In a proper ferroelectric, the polarisation $P$ is itself the unstable mode. In a trilinear one, two nonpolar distortions $Q_1$ and $Q_2$ condense, and the coupling $-\gamma PQ_1Q_2$ pulls $P$ along. Below, mean-field models of both, with the orange wells matched in position and depth, are put into a uniform film with $P$ along its normal.

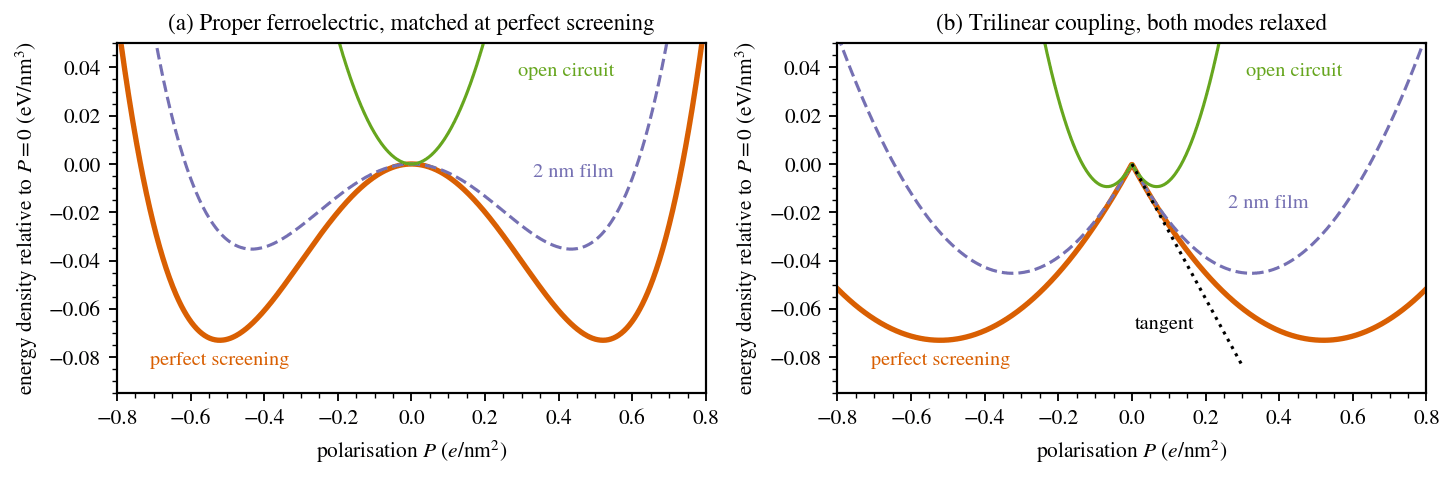

The electrostatics carries over unchanged. A depolarising field $-KP$ adds $\tfrac12KP^2$ to the energy density, so the vertical gap between the green and orange curves gives $K$ at open circuit. In (a), green leaves the top of the frame near $P=0.2\,e/\mathrm{nm}^2$, where orange lies at about $-0.02$ eV/nm³. Hence

$$K\approx\frac{2\times0.07}{0.2^2}=3.5\ \mathrm{V\,nm}/e.$$

What changes is the top of the barrier. A rounded maximum is quadratic in $P$, and a large enough $K$ turns it into a minimum. The cusp in (b) is linear in $|P|$, because here the nonpolar modes prefer to coexist even without help from $P$: at $P=0$ their product is already finite, with either sign. No finite $K$ cancels that slope.

The field inside the surviving open-circuit well isn't plotted, but you can now estimate it. Read $P$ at the right-hand green minimum in (b) and multiply by 3.5: the result is about a quarter of a volt per nanometre.

The orange curve also sets a ceiling. At any well bottom, the depolarising field balances the downhill slope of orange at the same $P$. As $K$ grows, the wells move inwards. In (a) that slope finally falls to zero, and the field vanishes with the polarisation. In (b) it rises towards the slope of the dotted tangent, about 0.28 V/nm. The open-circuit film is already close to this limit: stronger depolarisation would shrink $P$ much further, yet hardly raise the field.

These are estimates for a uniform state; stripe domains can lower the energy of a poorly screened film.